# Host thickness and the rate of oxygen scavenging

**Claim:** "Oxygen vacancies must diffuse through the host oxide to reach the silica, so doubling the host thickness halves the rate at which the silica is consumed."

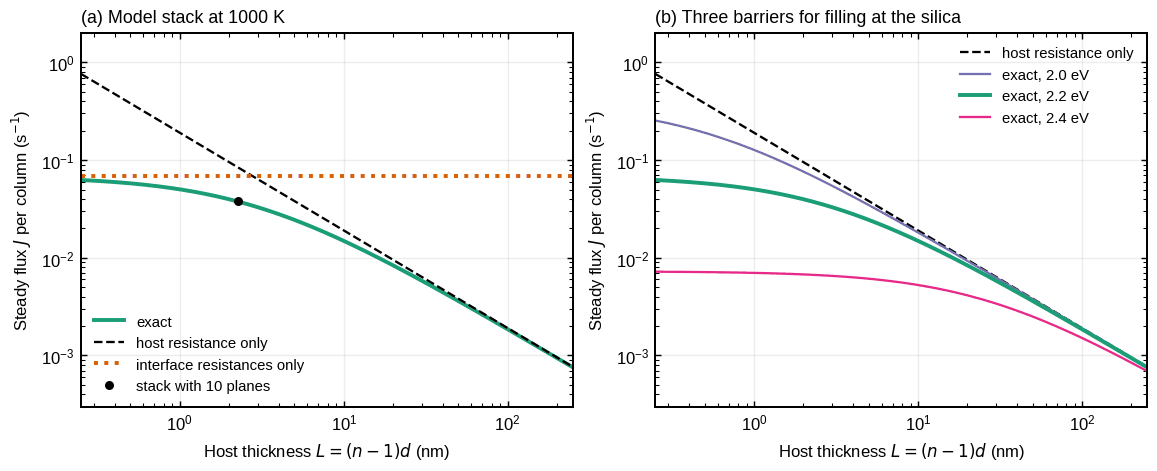

**What limits it:** the part of panel (a) around the black dot. The claim describes the dashed line, and the teal curve joins that line only in thick hosts. Start at the dot and double the thickness: the flux falls by about 30%, not 50%.

The curves come from a steady-state hopping model with round parameters, for neutral vacancies in a field-free host. A vacancy is created at the metal, crosses the host and is filled at the silica. These steps act as resistances in series, and only the host's share grows with thickness $L$. Hence

$$J=\frac{J_0}{1+L/L^*},$$

where $J$ is the steady flux, $J_0$ is its limit set by the interfaces alone (dotted), and $L^*$ is the thickness at which host and interfaces resist equally. Read $L^*$ where the dashed and dotted lines cross. Directly below, the teal curve lies a factor of two under the crossing. Halving the flux by doubling the thickness requires $L\gg L^*$.

Panel (b) shows what moves $L^*$. Extend the flat left end of the magenta curve horizontally until it meets the dashed line, at roughly 26 nm. Raising the filling barrier by 0.2 eV at 1000 K, where $kT=0.086$ eV, slows filling by $e^{0.2/0.086}\approx10$. Since filling dominates the interface resistance here, $L^*$ grows by nearly the same factor.

**A new case:** raise the filling barrier to 2.6 eV and keep everything else. What does doubling the host from 10 to 20 nm do?

Another factor of ten puts $L^*$ near 260 nm, just beyond the right edge of the panel. The flux changes by the factor

$$\frac{260+10}{260+20}\approx0.96.$$

Twice the host thickness now slows the scavenging by only about 4%.